# Heating of gas during rapid venting

## 1. System and result

A wafer cooling chamber is filled with helium from a supply line through a valve. Before the valve opens, the chamber holds $n_1$ moles at pressure $P_1$ and temperature $T_1$. After the valve has closed and the gas has become uniform, it holds $n_2$ moles at $P_2>P_1$ and $T_2$. The supply is at $P_0$ and $T_0$. Wanted: $T_2$ for a prescribed $P_2$.

**Conventions.** Pressures and temperatures are absolute. The heat capacities $c_p$ and $c_v$, the volume $v$, the internal energy $u$ and the entropy $s$ are per mole. $R$ is the gas constant. Heat and work count as positive when supplied to the gas.

**Premises common to both derivations.**

- **C1, gas.** Supply and chamber hold the same ideal gas with constant heat capacities: $pv=RT$, $u=c_vT$, $c_p=c_v+R$.
- **C2, vessel.** The chamber has a fixed volume $V$, no leak and no open pump port. The amount of gas stored in the valve and its connecting line is taken as zero.
- **C3, insulation.** The gas exchanges no heat with wall, wafer, line or valve.
- **C4, supply.** The supply gas is at rest at constant $T_0$ and $P_0\ge P_2$. It is drawn off as a continuum stream, and no heat is conducted across the section where it leaves the supply.
- **C5, end states.** The chamber gas is uniform and at rest at the start and at the end. Gravity is left out.

Define

$$\gamma=\frac{c_p}{c_v},\qquad \kappa=\frac{R}{c_p}=1-\frac1\gamma,\qquad x=\frac{P_1}{P_2}. \tag{1}$$

**Result.** Under C1 to C5,

$$T_2=\frac{\gamma T_0}{1+\dfrac{P_1}{P_2}\left(\dfrac{\gamma T_0}{T_1}-1\right)}. \tag{2}$$

For an initially empty chamber, $P_1\to0$, this becomes $T_2=\gamma T_0$.

## 2. Route A: energy balance between the end states

Method: apply the first law once, to a fixed amount of gas that includes everything found in the chamber at the end.

### Step A1. Choose a closed system

Take the $n_1$ moles initially in the chamber together with the

$$\Delta n=n_2-n_1$$

moles that are going to enter. At the start the latter lie in the supply, where they occupy the volume

$$V_0=\frac{\Delta n\,RT_0}{P_0}.$$

An imagined surface moving with the gas separates them from the rest of the supply. No matter crosses it. At the end the whole system lies inside the chamber (C2).

### Step A2. Work and heat

The chamber wall does not move, so it does no work. The gas behind the imagined surface acts as a piston at the constant pressure $P_0$ and sweeps out $V_0$. The work done on the system is

$$W=P_0V_0=\Delta n\,RT_0. \tag{3}$$

The supply pressure cancels: a higher $P_0$ pushes through a proportionally smaller volume. By C3 and C4 no heat crosses any part of the boundary.

### Step A3. First law

Both end states are at rest, so the energy is internal energy:

$$U_{\rm start}=n_1c_vT_1+\Delta n\,c_vT_0,\qquad U_{\rm end}=n_2c_vT_2.$$

Set $U_{\rm end}-U_{\rm start}=W$, move the supply term to the right and use $c_v+R=c_p$:

$$n_2c_vT_2-n_1c_vT_1=\Delta n\,c_pT_0. \tag{4}$$

Each mole admitted adds its molar enthalpy $c_pT_0$ to the chamber. Of this, $c_vT_0$ is the internal energy it had in the supply and $RT_0$ is the work of pushing it in.

### Step A4. Amount admitted

The gas law gives $n_1T_1=P_1V/R$ and $n_2T_2=P_2V/R$. The left side of (4) is therefore $c_vV(P_2-P_1)/R$, and

$$\Delta n=\frac{V\,(P_2-P_1)}{\gamma RT_0}. \tag{5}$$

The amount needed for a given pressure rise does not depend on $T_1$.

### Step A5. Final temperature

Insert $n_1=P_1V/(RT_1)$ and $n_2=P_2V/(RT_2)$ in (5) and cancel $V/R$:

$$\frac{P_2}{T_2}-\frac{P_1}{T_1}=\frac{P_2-P_1}{\gamma T_0}.$$

Divide by $P_2$:

$$\frac1{T_2}=\frac{x}{T_1}+\frac{1-x}{\gamma T_0}. \tag{6}$$

Multiplication by $\gamma T_0$ gives $\gamma T_0/T_2=1+x(\gamma T_0/T_1-1)$, which is (2).

For the empty chamber, $n_1=0$ and $\Delta n=n_2$. Equation (4) then reads $c_vT_2=c_pT_0$, so $T_2=\gamma T_0$ directly.

## 3. Route B: follow each parcel and add the volumes

Method: track the state of every small parcel of gas through the fill, then require that the parcels together fill the volume $V$. No energy balance for the chamber is written.

**Additional premises.**

- **B1.** Outside the inlet jet the chamber gas has a uniform pressure $P$, which rises monotonically from $P_1$ to $P_2$.
- **B2.** A parcel passes the valve and comes to rest in steady flow, at one value of $P$. The friction work done against its motion is dissipated in the parcel itself, and it exchanges no heat. The volume of the jet is taken as zero.
- **B3.** Once at rest, a parcel is compressed reversibly and exchanges neither heat nor matter with its neighbours until the valve closes.
- **B4.** After the valve has closed, the parcels exchange heat among themselves, at uniform pressure, until their temperatures are equal.

### Step B1. State changes of one parcel

The Gibbs relation for the gas of C1 is

$$T\,ds=c_p\,dT-v\,dp. \tag{7}$$

With $ds=0$ and $v=RT/p$ it gives $dT/T=\kappa\,dp/p$. Along an isentrope, therefore,

$$T\propto p^{\kappa},\qquad v\propto p^{-1/\gamma}. \tag{8}$$

### Step B2. Passage through the valve

Let $w$ be the speed of the parcel, $M$ the molar mass, and $\delta f$ the friction work per mole on an element of the path. Newton's law along the path, in steady flow, is

$$M\,w\,dw=-v\,dp-\delta f.$$

By premise B2 the friction produces the entropy $T\,ds=\delta f$. Insert both statements in (7):

$$c_p\,dT=\delta f+v\,dp=-M\,w\,dw.$$

Integrate from the supply, where $w=0$ and $T=T_0$:

$$c_pT+\tfrac12Mw^2=c_pT_0. \tag{9}$$

The parcel cools while it accelerates and warms while it is braked. The friction has dropped out of (9), so the result holds however the losses are distributed along the path. **Each parcel comes to rest at $T_0$, at the chamber pressure of that moment.**

### Step B3. Compression by the gas that follows

Label each parcel by the chamber pressure $p$ at which it entered; premise B1 makes the label unique. Write $\nu(p)\,dp$ for the amount admitted while the pressure rose from $p$ to $p+dp$. The function $\nu$ is still unknown.

When the chamber has reached $P$, this parcel has been compressed isentropically from $(p,T_0)$. By (8) its temperature and volume are

$$T(p;P)=T_0\left(\frac Pp\right)^{\kappa},\qquad dV=\frac{RT_0}{p}\left(\frac pP\right)^{1/\gamma}\nu(p)\,dp. \tag{10}$$

The original gas has been compressed isentropically from $(P_1,T_1)$. Its temperature and volume are

$$T_{\rm old}=T_1\left(\frac P{P_1}\right)^{\kappa},\qquad V_{\rm old}=V\left(\frac{P_1}{P}\right)^{1/\gamma}. \tag{11}$$

### Step B4. The volumes add up to V

At every stage of the fill,

$$V=V\left(\frac{P_1}{P}\right)^{1/\gamma}+\int_{P_1}^{P}\frac{RT_0}{p}\left(\frac pP\right)^{1/\gamma}\nu(p)\,dp.$$

This is an integral equation for $\nu$. Multiply by $P^{1/\gamma}$ and use $1/\gamma-1=-\kappa$:

$$V\left(P^{1/\gamma}-P_1^{1/\gamma}\right)=RT_0\int_{P_1}^{P}p^{-\kappa}\,\nu(p)\,dp.$$

The integrand no longer contains $P$. Differentiate with respect to $P$:

$$\frac V\gamma\,P^{-\kappa}=RT_0\,P^{-\kappa}\,\nu(P)\quad\Longrightarrow\quad \nu=\frac{V}{\gamma RT_0}. \tag{12}$$

Equal pressure steps admit equal amounts of gas. When the valve closes at $P_2$, the chamber holds

$$n_2=\frac{P_1V}{RT_1}+\frac{V(P_2-P_1)}{\gamma RT_0}. \tag{13}$$

### Step B5. Mean temperature of the layers

The gas now consists of layers at different temperatures. Define the mean $\bar T$ by weighting each layer with its amount:

$$n_2\bar T=n_1T_1\left(\frac{P_2}{P_1}\right)^{\kappa}+\nu T_0\int_{P_1}^{P_2}\left(\frac{P_2}{p}\right)^{\kappa}dp.$$

The integral equals $\gamma P_2^{\kappa}\left(P_2^{1/\gamma}-P_1^{1/\gamma}\right)$. With $n_1T_1=P_1V/R$ and $\nu T_0=V/(\gamma R)$,

$$n_2\bar T=\frac VR\,P_2^{\kappa}\left[P_1^{1/\gamma}+P_2^{1/\gamma}-P_1^{1/\gamma}\right]=\frac{P_2V}{R}.$$

Divide by (13):

$$\bar T=\frac{P_2}{\dfrac{P_1}{T_1}+\dfrac{P_2-P_1}{\gamma T_0}}=\frac{\gamma T_0}{1+x\left(\dfrac{\gamma T_0}{T_1}-1\right)}. \tag{14}$$

In the limit $P_1\to0$ the share of the original gas in $n_2\bar T$ vanishes as $P_1^{1/\gamma}$. The label $z=p/P_2$ is then spread evenly over the interval from 0 to 1, and

$$\bar T=T_0\int_0^1z^{-\kappa}\,dz=\frac{T_0}{1-\kappa}=\gamma T_0.$$

The last parcel is at $T_0$. Every earlier one is hotter, because the later ones have compressed it.

### Step B6. Equalisation

Let parcel $j$, with amount $n_j$, temperature $T_j$ and volume $V_j$, receive the heat $\delta Q_j$ from its neighbours. From (7),

$$\delta Q_j=n_jc_p\,dT_j-V_j\,dP.$$

The gas law gives $n_jR\,dT_j=P\,dV_j+V_j\,dP$. Eliminate $dT_j$:

$$R\,\delta Q_j=c_pP\,dV_j+c_vV_j\,dP. \tag{15}$$

Sum over the parcels. The heats cancel in pairs (C3), and $\sum_j dV_j=0$ in the closed rigid chamber. Hence $c_vV\,dP=0$: the pressure stays at $P_2$ while the layers equalise. The uniform state has $T_2=P_2V/(n_2R)=\bar T$, and (14) is the result (2).

## 4. What each route assumes

Both routes use C1 to C5. They differ in what they require between the end states.

| | Route A | Route B |
|---|---|---|
| Object followed | one closed system | each parcel |
| Laws used | first law for the whole | Newton's law, Gibbs relation, additivity of volumes |
| Chamber pressure during the fill | unrestricted | uniform and rising |
| Flow in the valve | unrestricted, may be unsteady | steady for each parcel |
| Compression in the chamber | may be irreversible | reversible |
| Mixing | at any time | after the valve closes |
| Delivers | $\Delta n$ and $T_2$ | also the layer temperatures |

### Route A has the weaker premises

Route A uses neither entropy nor the isentrope (8), and it needs none of B1 to B4. Equation (2) therefore also holds for a turbulent fill with pressure gradients, once the gas has come to rest and become uniform. The route gives no information on the temperature distribution before that.

Route B does not use the piston work (3). Energy conservation enters it locally, through (7) and the dissipation of the friction work. The layer temperatures (10) and (11) depend on premise B3.

The final result does not. Allow heat exchange among the parcels during the fill, and sum (15) over those already in the chamber. They must make room for a new parcel of amount $dn$ at $T_0$, so $\sum_j dV_j=-RT_0\,dn/P$. The heats still cancel, and

$$0=-c_pRT_0\,dn+c_vV\,dP.$$

This is again $dn/dP=V/(\gamma RT_0)$, as in (12).

### Same energy, different entropy

For gas at rest at uniform pressure,

$$U=\sum_j n_jc_vT_j=\frac{c_v}{R}\,P\sum_jV_j=\frac{PV}{\gamma-1}.$$

The layered state and the uniform state thus have the same energy. Their entropies differ. From (7), $s=c_p\ln T-R\ln p$ plus a constant. Take the empty chamber and count entropy from the supply state.

In route B a parcel gains $R\ln(P_0/p)$ in the valve and jet, and nothing during compression:

$$S_{\rm layered}=\nu\int_0^{P_2}R\ln\frac{P_0}{p}\,dp=n_2R\left(1+\ln\frac{P_0}{P_2}\right).$$

The uniform state at $\gamma T_0$ and $P_2$ has

$$S_{\rm uniform}=n_2\left(c_p\ln\gamma+R\ln\frac{P_0}{P_2}\right).$$

The difference is

$$S_{\rm uniform}-S_{\rm layered}=n_2c_p(\ln\gamma-\kappa). \tag{16}$$

It is positive, since $\ln\gamma=\int_1^\gamma dy/y>\int_1^\gamma dy/y^2=\kappa$. The equalisation of step B6 produces entropy, as the second law requires.

### Premise C3: what "rapid" means

Replace C3 by heat exchange with surfaces at a fixed temperature $T_w$, through a constant thermal conductance $G$. Take the chamber gas as uniform at $T$. The balance (4) for a time step gains a heat term:

$$c_v\frac{d(nT)}{dt}=c_pT_0\,\dot n-G\,(T-T_w).$$

Fill an empty chamber at a constant molar flow $\dot n$, so that $n=\dot n\,t$. With $b=G/(c_v\dot n)$,

$$t\,\frac{dT}{dt}=\gamma T_0+bT_w-(1+b)\,T.$$

The general solution is a constant plus a multiple of $t^{-(1+b)}$. A temperature that stays finite as $t\to0$ excludes the second part. During the fill, then,

$$T=\frac{\gamma T_0+bT_w}{1+b}. \tag{17}$$

For $T_w=T_0$ the rise is $T-T_0=(\gamma-1)T_0/(1+b)$. The insulated result is the limit $b\to0$, so "rapid" means $\dot n\gg G/c_v$. At least 9/10 of the insulated rise is kept if $\dot n\ge9G/c_v$. For $G>0$ the valve size enters the temperature through $\dot n$.

### Premise C4: continuum inflow

Replace the valve by a hole in a thin wall, much smaller than the mean free path in the supply. Take a monatomic gas, $c_v=\tfrac32R$, and an empty insulated chamber. Leave out the return flow, which corresponds to the limit $P_2/P_0\to0$.

Atoms of mass $m$ now cross one by one, at a rate proportional to their speed $w$. The Maxwell weight $w^2e^{-y}$, with $y=mw^2/(2k_BT_0)$ and $k_B$ the Boltzmann constant, becomes $w^3e^{-y}$. Since $w^3\,dw\propto y\,dy$, the mean energy per atom admitted is

$$k_BT_0\,\frac{\int_0^\infty y^2e^{-y}\,dy}{\int_0^\infty y\,e^{-y}\,dy}=2k_BT_0.$$

Each mole brings $2RT_0$ in place of $c_pT_0=\tfrac52RT_0$. After the trapped gas has equilibrated, $\tfrac32RT_2=2RT_0$, or

$$T_2=\tfrac43\,T_0, \tag{18}$$

against $\tfrac53T_0$ from (2). The missing $\tfrac12RT_0$ per mole stays in the supply. In the terms of route A it is heat crossing the supply section against the flow, which C4 excludes. Independence of the valve size is therefore a statement about valves that satisfy C3 and C4.

## 5. Consequences under C1 to C5

**Bounds.** By (6), $1/T_2$ is a weighted mean of $1/T_1$ and $1/(\gamma T_0)$. Hence $T_2$ lies between $T_1$ and $\gamma T_0$. The chamber gas warms if $T_1<\gamma T_0$ and cools if $T_1>\gamma T_0$.

Whatever the starting temperature, the curves of $T_2$ against $P_1/P_2$ run from $T_1$ at $P_1/P_2=1$, where no gas is admitted, to the same value $\gamma T_0$ = 492 K for an empty chamber. They show (2) for a monatomic gas, $\gamma=5/3$, with the supply at $T_0$ = 295 K and five values of $T_1$. Only gas that starts at $\gamma T_0$ ends at its initial temperature for every pressure ratio.

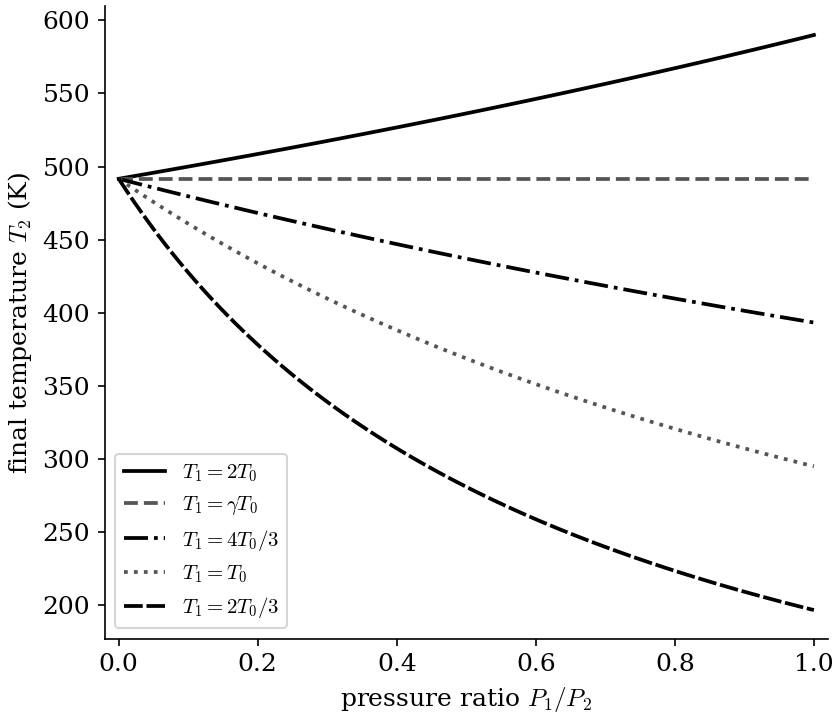

**Empty chamber.** Equation (2) contains neither $V$, nor $P_0$, nor any property of the valve. For $P_1\to0$ it loses $P_2$ as well.

**Filling in stages.** Equation (6) can be written

$$P_2\left(\frac1{T_2}-\frac1{\gamma T_0}\right)=P_1\left(\frac1{T_1}-\frac1{\gamma T_0}\right).$$

Each side has the same form, so this quantity is conserved from stage to stage. Splitting an insulated fill into pulses leaves $T_2$ unchanged.

**Pressure after cooling.** Let the insulation end after the valve has closed, and let the gas come to $T_0$ at fixed $n_2$. From (13), the pressure settles at

$$P_3=P_2\,\frac{T_0}{T_2}=P_1\frac{T_0}{T_1}+\frac{P_2-P_1}{\gamma}. \tag{19}$$

## 6. Helium fill of a wafer cooling chamber

Helium is modelled as a monatomic ideal gas with the assumed value $c_v=\tfrac32R$, so $\gamma=5/3$ and $\kappa=2/5$. All numbers below belong to this model.

Given: $V$ = 0.01 m³, $P_1$ = 1 kPa, $P_2$ = 20 kPa, $P_0$ = 200 kPa, $T_1$ = 295 K and $T_0$ = 295 K.

**Route A.** The chamber starts with 0.00408 mol. By (5) it admits 0.0465 mol, on which the supply does the work (3) of 114 J. Equation (2) gives $T_2$ = 476 K, below the empty-chamber value of 492 K.

**Route B.** When the valve closes, the last parcel is at $T_0$ and the original gas, by (11), is at 978 K. The mean over all layers is 476 K, equal to $T_2$.

**Cooling.** By (19) the pressure then falls from 20 kPa to 12.4 kPa. To settle at 20 kPa, the insulated fill has to be carried to 32.7 kPa.

Dependence on the starting pressure, at the same $T_1$ and $T_0$:

| $P_1/P_2$ | $T_2$ (K) | $P_3/P_2$ |
|---|---|---|
| 0 | 492 | 0.600 |
| 0.01 | 488 | 0.604 |
| 0.1 | 461 | 0.640 |
| 0.5 | 369 | 0.800 |
| 0.9 | 307 | 0.960 |

**With heat exchange.** Take an assumed conductance $G$ = 1 W/K to surfaces at $T_w=T_0$, and fill the empty chamber to $P_2$. Equation (17) gives $T$, and the fill time is $P_2V/(RT\dot n)$.

| $\dot n$ (mol/s) | $b$ | $T$ (K) | Fill time (s) |
|---|---|---|---|
| 0.01 | 8.02 | 317 | 7.59 |
| 0.1 | 0.802 | 404 | 0.595 |
| 1 | 0.0802 | 477 | 0.0504 |

In this model a flow of at least 0.722 mol/s keeps 9/10 of the insulated temperature rise of 197 K.